Inferring the mass in the Dirac equation from a beam current

PROBLEM

An electron beam of kinetic energy K = 80 keV drifts through a pickup of length ℓ = 300 mm. A Faraday cup behind it gives the current I; the pickup gives the charge Q inside ℓ. I and Q are magnitudes. The readings below are made up for this exercise and rounded as data are.

  I = 1 mA    Q = 2.01 pC
  I = 2 mA    Q = 3.96 pC
  I = 3 mA    Q = 5.99 pC
  I = 4 mA    Q = 7.95 pC

The standard errors are σ_Q = 0.02 pC for each charge, σ_ℓ = 0.5 mm and σ_K = 0.1 keV. They are independent, and I is taken as error-free. Find the rest energy W = mc² in the Dirac equation and the number of electrons per length at the largest current.

THE CURRENT

Conventions: the metric is (+,−,−,−), ∂₀ = (1/c)∂/∂t, A^μ = (φ/c, **A**) is real, and q is the particle's charge. The matrices α₁, α₂, α₃ and β are Hermitian, square to 1 and anticommute with each other; γ⁰ = β and γⁱ = βαᵢ. The Dirac equation is

  iħγ^μ ∂_μψ − qA_μγ^μψ − mcψ = 0.

Take the Hermitian conjugate and multiply by γ⁰ from the right. Since γ⁰(γ^μ)†γ⁰ = γ^μ, the adjoint ψ̄ = ψ†γ⁰ obeys

  iħ(∂_μψ̄)γ^μ + qA_μψ̄γ^μ + mcψ̄ = 0.

Multiply the first equation by ψ̄ from the left and the second by ψ from the right, then add. The potential and mass terms cancel, leaving ∂_μ(ψ̄γ^μψ) = 0, or

  ∂ρ/∂t + div **j** = 0,  ρ = ψ†ψ ≥ 0,  **j** = cψ†**α**ψ.

**A** does not appear explicitly in **j**; it acts through ψ.

For a unit vector **n**, (**α**·**n**)² = 1, so the Hermitian matrix **α**·**n** has eigenvalues ±1. With **n** along **j** this gives |**j**| ≤ cρ.

PLANE WAVE

In the drift region the model sets **A** = 0 and φ = 0. A plane wave of momentum **p** and energy E then satisfies Hψ = Eψ with H = c**α**·**p** + βmc². The anticommutation rules give αᵢH + Hαᵢ = 2cpᵢ. Between ψ† and ψ this reads 2Eψ†αᵢψ = 2cpᵢρ, hence

  **j**/ρ = c²**p**/E.

The beam is modelled as an ensemble of independent electrons with a common momentum along the axis and positive energy. Scale ρ to their mean number density, uniform over a cross-section S. The beam is steady and loses no electrons sideways, so continuity makes I the same at the pickup and the cup. With v = |**j**|/ρ and elementary charge e,

  I = eρvS,  Q = eρSℓ,  Q = τI,  τ = ℓ/v.

FROM DATA TO PARAMETERS

Step 1: slope. Minimising Σ(Q − τI)² gives

  τ = ΣIQ / ΣI² = 1.990 ns.

Step 2: speed. v = ℓ/τ = 1.508 × 10⁸ m/s, or b = v/c = 0.5029. This respects the bound b ≤ 1.

Step 3: rest energy. H² = c²p² + W² gives E² = c²p² + W². With b = cp/E, the ratio γ = E/W equals 1/√(1 − b²) = 1.1569. Since K = E − W,

  W = K/(γ − 1) = 509.8 keV.

Step 4: electrons per length. At I = 4 mA,

  ρS = I/(ev) = 1.656 × 10⁸ m⁻¹.

HOW THE ERRORS CARRY THROUGH

To first order, τ is a sum of the readings Q with weights I/ΣI², so

  σ_τ = σ_Q/√(ΣI²) = 0.0037 ns.

Because v = ℓ/τ, its relative error r follows from

  r² = (σ_τ/τ)² + (σ_ℓ/ℓ)²,  r = 0.25 %.

For W, use dγ = γ³b db and γ²b² = γ² − 1:

  dW/W = dK/K − [γ³b²/(γ − 1)] db/b = dK/K − γ(γ + 1) db/b.

The speed error is therefore multiplied by γ(γ + 1) = 2.50, and

  (σ_W/W)² = (σ_K/K)² + [γ(γ + 1)]² r²,  σ_W = 3.2 keV.

As a check on the linear step, raise b by its relative error r and recompute W at fixed K. W falls by 3.14 keV; the linear formula gives 3.15 keV.

The kinetic energy K is varied in the plot of σ_W/W and its two terms, with W = 509.8 keV, ℓ = 300 mm, σ_τ = 0.0037 ns, σ_ℓ = 0.5 mm and σ_K = 0.1 keV held fixed, while τ and r follow the speed. The energy term dominates at low K and the speed term at high K. The total error has a minimum between these regimes, at a kinetic energy below that of this beam.

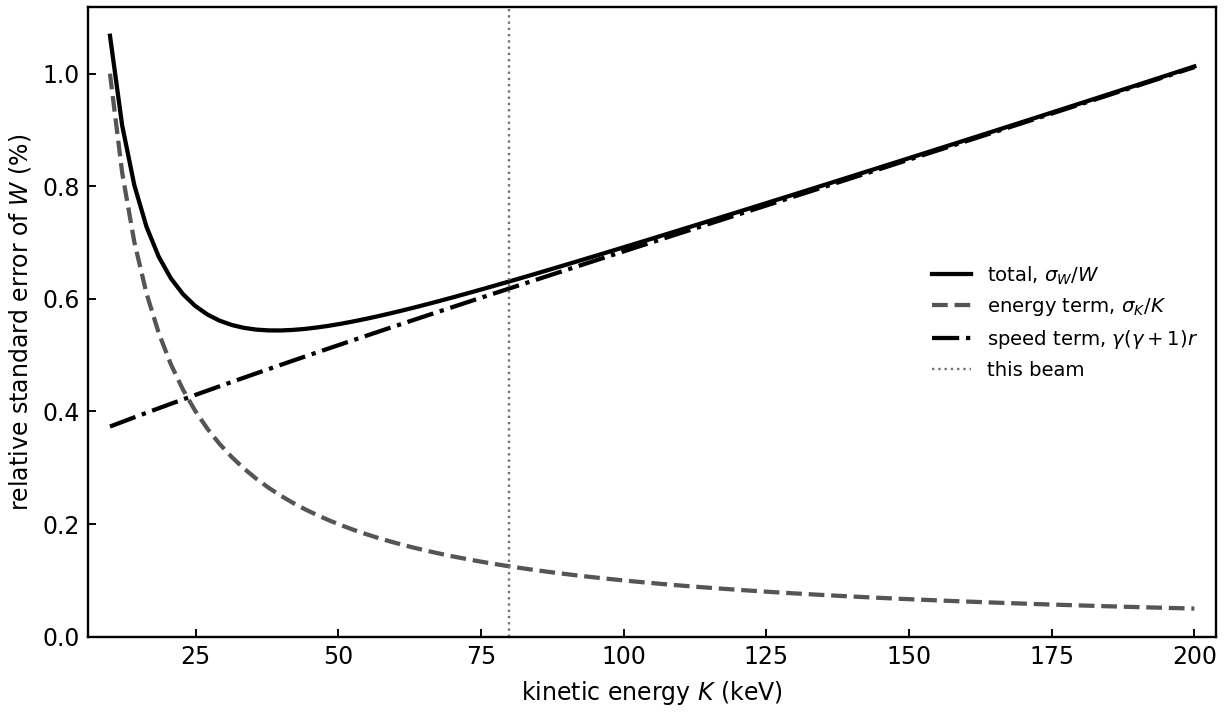

The electron number per length is proportional to 1/v, so its relative error is r, or 4.1 × 10⁵ m⁻¹.

RESULT

  W = 510 keV, standard error 3 keV
  ρS = 1.656 × 10⁸ m⁻¹, standard error 4.1 × 10⁵ m⁻¹

The electron rest energy from the physical constants, 511.0 keV, lies within one standard error of the inferred W.